# How does the resistance of a liner-shunted void scale, and what happens in its limits?

## Question

I am modelling a Cu line in a clean Ta liner. A void removes the whole Cu cross-section over a length $L_v$, so the liner carries the current across the gap. With core and liner resistances $r_m$ and $r_l$ per length, and an interface conductance $g$ per length, the resistance rise of a long line should be

$$\Delta R=\frac{r_l^2}{r_l+r_m}\,(L_v+2\lambda),\qquad \lambda=\frac{1}{\sqrt{g\,(r_l+r_m)}} .$$

Three limits puzzle me. The rise stays finite for $L_v\to0$, it diverges for $g\to0$, and it loses its $2\lambda$ term for $g\to\infty$. What are the leading corrections in each regime, where are the crossovers, and where does a clean interface fall?

## Answer

The rise stays finite at small $L_v$ because a cut of any width forces the core current into the liner. The divergence at small $g$ is cut off by the length of the line. At large $g$ the length $\lambda$ gives way to a length set by the liner thickness.

### 1. Premises and solution

Take a steady current $I$, ohmic conductors at uniform temperature, and a liner with the same $r_l$ beside the void as elsewhere. In the first four sections the core and the liner each have one potential per cross-section, $V_m(x)$ and $V_l(x)$. Call this the two-conductor model.

The void has flat, insulating faces. Intact lengths $a$ and $b$ lie on its two sides, so the line has length $L=a+L_v+b$. Each terminal holds core and liner at the same potential.

Measure $x$ along the current from the downstream face of the void. Ohm's law and charge conservation give

$$V_m'=-r_mI_m,\qquad V_l'=-r_lI_l,\qquad I_m'=g\,(V_l-V_m),\qquad I_m+I_l=I .$$

Differentiating the third equation yields

$$\lambda^2I_m''=I_m-\frac{r_l}{r_l+r_m}\,I ,$$

with $\lambda$ as you defined it. The void face imposes $I_m(0)=0$ and the terminal imposes $I_m'(a)=0$, so

$$I_m=\frac{r_lI}{r_l+r_m}\left[1-\frac{\cosh[(a-x)/\lambda]}{\cosh(a/\lambda)}\right].$$

Define the parallel resistance per length and the excess over it,

$$r_p=\frac{r_lr_m}{r_l+r_m},\qquad r_\Delta=r_l-r_p=\frac{r_l^2}{r_l+r_m}.$$

The field in the liner is then

$$r_lI_l=I\left[r_p+r_\Delta\frac{\cosh[(a-x)/\lambda]}{\cosh(a/\lambda)}\right].$$

The liner runs from terminal to terminal, so the integral of its field is the total voltage. This side contributes the resistance $r_pa+r_\Delta\lambda\tanh(a/\lambda)$, the other side the same with $b$, and the gap $r_lL_v$. Subtracting the void-free resistance $R_0=r_pL$ leaves

$$\Delta R=r_\Delta\left[L_v+\lambda\tanh\frac a\lambda+\lambda\tanh\frac b\lambda\right].\tag{1}$$

For $a,b\gg\lambda$ this becomes your formula,

$$\Delta R=r_\Delta\,(L_v+2\lambda).\tag{2}$$

I will call $r_\Delta L_v$ the *gap term* and the remainder the *end term*.

### 2. Dimensional analysis

A long line involves five quantities: $\Delta R$ in Ω, $r_m$ and $r_l$ in Ω/m, $g$ in 1/(Ω m), and $L_v$ in m. They contain two independent dimensions and therefore form three dimensionless groups. With

$$\kappa=\frac{r_m}{r_l},\qquad \lambda_0=\frac1{\sqrt{g\,r_l}},$$

the group $\Delta R/(r_lL_v)$ must be a function of $\kappa$ and $\lambda_0/L_v$. Equation (2) supplies that function:

$$\frac{\Delta R}{r_lL_v}=\frac1{1+\kappa}+\frac{2\lambda_0/L_v}{(1+\kappa)^{3/2}} .\tag{3}$$

Now give the core an area $A$ and a resistivity $\rho_m$. Treat the liner as a flat sheet of thickness $t$, width $p$ and resistivity $\rho_l$, joined to the core through a specific interface resistance $\rho_c$ in Ω m². Then

$$r_m=\frac{\rho_m}{A},\qquad r_l=\frac{\rho_l}{pt},\qquad g=\frac p{\rho_c},\qquad \lambda_0=\sqrt{\frac{\rho_c\,t}{\rho_l}} .$$

Multiply every geometric length by $\sigma$ at fixed $\rho_m$, $\rho_l$ and $\rho_c$. The ratio $\kappa$ is unchanged, $r_\Delta$ scales as $\sigma^{-2}$, and $\lambda$ scales as $\sigma^{1/2}$. The gap term thus goes as $\sigma^{-1}$ and the end term as $\sigma^{-3/2}$, so the ends gain weight as the structure shrinks.

### 3. Void length and resistance ratio

**Long void, $L_v\gg2\lambda$.** The rise is $r_\Delta L_v$, with a relative correction $2\lambda/L_v$. A plot of $\Delta R$ against $L_v$ has slope $r_\Delta$ and extrapolates to zero at $L_v=-2\lambda$.

**Short void, $L_v\ll2\lambda$.** The rise is $2r_\Delta\lambda$, with a relative correction $L_v/(2\lambda)$. It stays finite because the condition $I_m(0)=0$ does not depend on the width of the cut.

The two terms are equal at $L_v=2\lambda$. The sensitivity to the interface is

$$\frac{\partial\ln\Delta R}{\partial\ln g}=-\frac{\lambda}{L_v+2\lambda},$$

which runs from $0$ for long voids, through $-1/4$ at the crossover, to $-1/2$ for short ones.

**Well-conducting core, $\kappa\ll1$.** Expanding (3) gives

$$\Delta R=r_l\left[L_v+2\lambda_0-\kappa\,(L_v+3\lambda_0)+O(\kappa^2)\right].\tag{4}$$

The core drops out at leading order. At fixed $g$ the gap term grows as $r_l$ and the end term as $r_l^{1/2}$.

**Well-conducting liner, $\kappa\gg1$.** With $\lambda_m=(g\,r_m)^{-1/2}$, expansion in $1/\kappa$ gives

$$\Delta R=\frac{r_l^2}{r_m}\left[L_v+2\lambda_m-\frac{L_v+3\lambda_m}{\kappa}+O(\kappa^{-2})\right].$$

The gap term falls as $r_m^{-1}$ and the end term as $r_m^{-3/2}$. The leading forms of the two regimes meet at $\kappa=1$.

For any $\kappa$, dividing (2) by $R_0$ gives the relative rise

$$\frac{\Delta R}{R_0}=\frac{L_v+2\lambda}{\kappa L}.\tag{5}$$

For a void far from both terminals, $a,b\gg\lambda$, a prescribed relative rise $\phi$ is thus reached at $L_v=\phi\kappa L-2\lambda$. If this length is negative, the rise (5) exceeds $\phi$ already as $L_v\to0$.

### 4. Small $g$: the line length takes over

A finite line adds the groups $a/\lambda$ and $b/\lambda$. Each side enters (1) through

$$\lambda\tanh\frac a\lambda\simeq\begin{cases}\lambda\left(1-2e^{-2a/\lambda}\right), & a\gg\lambda,\\[4pt] a-\dfrac{a^3}{3\lambda^2}, & a\ll\lambda .\end{cases}$$

The leading forms cross at $a=\lambda$. A void touching one terminal of a long line has $a=0$ and so keeps half of its end term.

As $g\to0$, both sides become short compared with $\lambda$. Using $r_p+r_\Delta=r_l$ and $r_\Delta/\lambda^2=g\,r_l^2$, the total resistance is

$$R_0+\Delta R=r_lL-\frac{g\,r_l^2}{3}\,(a^3+b^3)+O(g^2).$$

It tends to the resistance of the liner alone. The $g^{-1/2}$ growth of (2) therefore ends at $\Delta R=r_\Delta L$.

### 5. Large $g$: the liner thickness takes over

Allowing the potential to vary across the liner introduces one more group,

$$\beta=\frac{t^2}{\lambda_0^2}=\frac{\rho_l\,t}{\rho_c}.$$

For this section let $\rho_m\to0$, so that each piece of core is an equipotential. Take $L_v\gg t$ and long intact sides, so that the two faces of the void can be treated separately.

Measure $x$ and $y$ in units of $t$. The liner fills $0<y<1$, and its potential $V$ obeys Laplace's equation. The outer face $y=0$ is insulating. The face $y=1$ is insulating along the void, $x<0$. For $x>0$ it touches the core, held at zero potential, and current continuity requires $\partial_yV=-\beta V$.

With the far field in the gap normalised to one, separation of variables gives

$$V=\frac\Lambda t-x+\sum_{n\ge1}A_ne^{n\pi x}\cos n\pi y\qquad(x<0),$$

$$V=\sum_{j\ge0}B_je^{-z_jx}\cos z_jy\qquad(x>0),$$

where $z_j$ is the root of $z\tan z=\beta$ between $j\pi$ and $(j+\tfrac12)\pi$. The linear part extrapolates to the core potential a distance $\Lambda$ beyond the void face, so

$$\Delta R=r_l\,(L_v+2\Lambda).\tag{6}$$

To find $\Lambda$, match $V$ and $\partial_xV$ at $x=0$ and project on $\cos n\pi y$, using

$$\int_0^1\cos zy\,\cos n\pi y\,dy=\frac{(-1)^n\,z\sin z}{z^2-n^2\pi^2}.$$

Define $F(s)=\sum_jB_jz_j\sin z_j/(z_j-s)$. The two conditions for $n=0$ read $F(0)=1$ and $F'(0)=\Lambda/t$. Eliminating $A_n$ from the two conditions for each $n\ge1$ gives $F(n\pi)=0$. The product

$$F(s)=\frac1{1-s/z_0}\prod_{n\ge1}\frac{1-s/(n\pi)}{1-s/z_n}$$

has the required poles, zeros and normalisation. It decays at large $|s|$ away from its poles, so it equals its partial-fraction sum and solves the matching problem. Its logarithmic derivative at $s=0$ is

$$\frac\Lambda t=\frac1{z_0}+\sum_{n\ge1}\left(\frac1{z_n}-\frac1{n\pi}\right).\tag{7}$$

This sum can be turned into an integral with $\int_0^\infty k^{-2}\ln(1+k^2/z^2)\,dk=\pi/z$ and the products

$$\prod_{j\ge0}\Big(1+\frac{k^2}{z_j^2}\Big)=\cosh k+\frac k\beta\sinh k,\qquad \prod_{n\ge1}\Big(1+\frac{k^2}{n^2\pi^2}\Big)=\frac{\sinh k}{k}.$$

The result is

$$\Lambda=\frac t\pi\int_0^\infty\frac{dk}{k^2}\,\ln\!\left(k\coth k+\frac{k^2}\beta\right).\tag{8}$$

Replacing $k\coth k$ by $1$ would give $\lambda_0$. Since $k\coth k>1$, it follows that $\Lambda>\lambda_0$ for every $\beta$.

**Resistive interface, $\beta\ll1$.** The roots satisfy $1/z_0\simeq\beta^{-1/2}(1+\beta/6)$ and $z_n\simeq n\pi+\beta/(n\pi)$. With $\zeta$ the Riemann zeta function, (7) becomes

$$\Lambda=\lambda_0\left[1+\frac\beta6-\frac{\zeta(3)}{\pi^3}\beta^{3/2}+O(\beta^2)\right].\tag{9}$$

The leading term recovers the two-conductor model. The first correction is equivalent to replacing $\rho_c$ by $\rho_c+\rho_lt/3$.

**Transparent interface, $\beta\gg1$.** The roots tend to $(j+\tfrac12)\pi$, and (7) sums to $2\ln2/\pi$. By (8), the excess of $\Lambda$ over this limit is

$$\frac t\pi\int_0^\infty\frac{dk}{k^2}\ln\!\left(1+\frac{k\tanh k}{\beta}\right).$$

Split the integral at a point $\xi$ with $1\ll\xi\ll\beta$. Below $\xi$, linearising the logarithm gives $[\ln(4\xi/\pi)+\gamma]/\beta$, where $\gamma$ is Euler's constant. Above $\xi$, setting $\tanh k=1$ gives $[\ln(\beta/\xi)+1]/\beta$. The point $\xi$ cancels in the sum:

$$\Lambda\simeq\frac t\pi\left[2\ln2+\frac{\ln(4\beta/\pi)+\gamma+1}{\beta}\right].\tag{10}$$

At zero interface resistance $\Lambda$ is therefore 0.441 times $t$. The end term has the floor $(4\ln2/\pi)\,\rho_l/p$, which does not depend on the liner thickness. The leading forms of (9) and (10) cross at $\beta=(\pi/(2\ln2))^2$, which is 5.14.

### 6. Numbers for a model Cu/Ta line

All parameters below are assumed, so the results belong to this model line. "Clean" is represented by the assumed value of $\rho_c$. The liner covers the bottom and both walls of a core of width $w$ and height $h$, so $A=wh$ and $p=w+2h$.

| Assumed parameter | Value |
|---|---|
| Core width and height | 50 nm and 100 nm |
| Liner thickness $t$ | 4 nm |
| Core resistivity $\rho_m$ | 2.5 × 10⁻⁸ Ω m |
| Liner resistivity $\rho_l$ | 2 × 10⁻⁶ Ω m |
| Interface resistance $\rho_c$ | 10⁻¹⁵ Ω m² |
| Line length $L$ | 100 µm |
| Length $L_v$ of a centred void | 50 nm |

These give $r_m$ = 5 Ω/µm, $r_l$ = 2000 Ω/µm and $g$ = 2.50 × 10⁸ S/m. Hence $\kappa$ = 0.0025 and $\lambda$ = 1.41 nm. The line is in the regime of a well-conducting core, a long void and long intact sides.

In the two-conductor model, (2) gives $\Delta R$ = 105.4 Ω on top of $R_0$ = 499 Ω, a rise of 21.1 %. The term linear in $\kappa$ in (4) lowers $\Delta R$ by 0.27 Ω. By (5), a threshold of 10 % is reached at $L_v$ = 22.2 nm.

For $\kappa\to0$ and $a=b$, the three crossovers in interface resistance are:

| Crossover | Formula for $\rho_c$ | Value (Ω m²) | End term above it |
|---|---|---|---|
| $\lambda_0=(2\ln2/\pi)\,t$ | $(2\ln2/\pi)^2\rho_lt$ | 1.56 × 10⁻¹⁵ | leaves its floor and grows as $\rho_c^{1/2}$ |
| $2\lambda_0=L_v$ | $\rho_lL_v^2/(4t)$ | 3.12 × 10⁻¹³ | exceeds the gap term |
| $\lambda_0=a$ | $\rho_la^2/t$ | 1.25 × 10⁻⁶ | saturates at $2r_la$ |

The next table compares the two-conductor model at $\kappa=0$ with (6) and (8), for the clean interface and for other assumed values of $\rho_c$.

| $\rho_c$ (Ω m²) | $\beta$ | $\lambda_0$ (nm) | $\Lambda$ (nm) | $r_l(L_v+2\lambda_0)$ (Ω) | $r_l(L_v+2\Lambda)$ (Ω) |
|---|---|---|---|---|---|
| 0 | ∞ | 0 | 1.77 | 100.0 | 107.1 |
| 10⁻¹⁶ | 80 | 0.447 | 1.86 | 101.8 | 107.5 |
| 10⁻¹⁵ (clean) | 8 | 1.41 | 2.39 | 105.7 | 109.6 |
| 10⁻¹⁴ | 0.800 | 4.47 | 4.95 | 117.9 | 119.8 |
| 10⁻¹² | 0.00800 | 44.7 | 44.8 | 278.9 | 279.1 |

The clean interface of this model lies below the first crossover, on the side where the liner thickness sets the transfer length. Expansion (10) gives $\Lambda$ = 2.39 nm, within one percent of the integral (8), and $\Lambda$ is 1.69 times $\lambda_0$. The end term is 9.58 Ω, or 8.7 % of the rise, and removing the interface resistance altogether would lower it to the floor of 7.06 Ω.

The end term of the model line is plotted against $\rho_c$ at $\kappa=0$, $t$ = 4 nm and $a=b$ = 50.0 µm, both from the two-conductor result (1) and as $2r_l\Lambda$ from the long-line integral (8). The two curves share the $\rho_c^{1/2}$ growth in the middle of the range, until the finite line saturates at $2r_la$ for $\rho_c$ above about 1.25 × 10⁻⁶ Ω m². Below about 1.56 × 10⁻¹⁵ Ω m², where the clean interface lies, $2r_l\Lambda$ levels off towards its floor, while the two-conductor end term keeps falling.

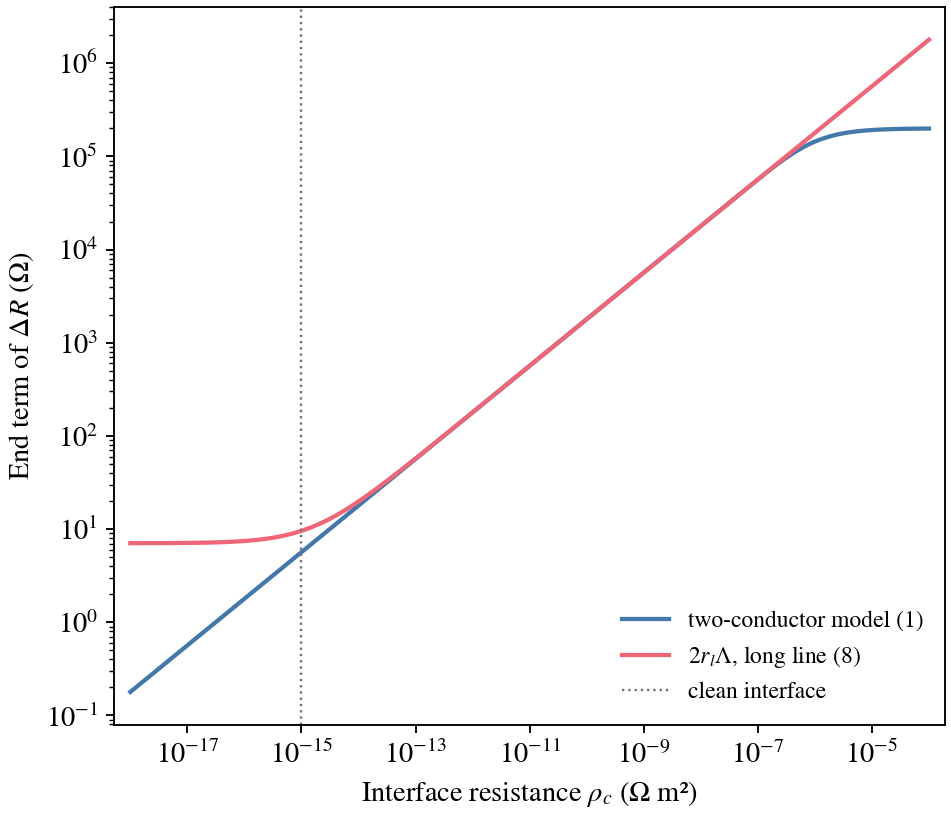

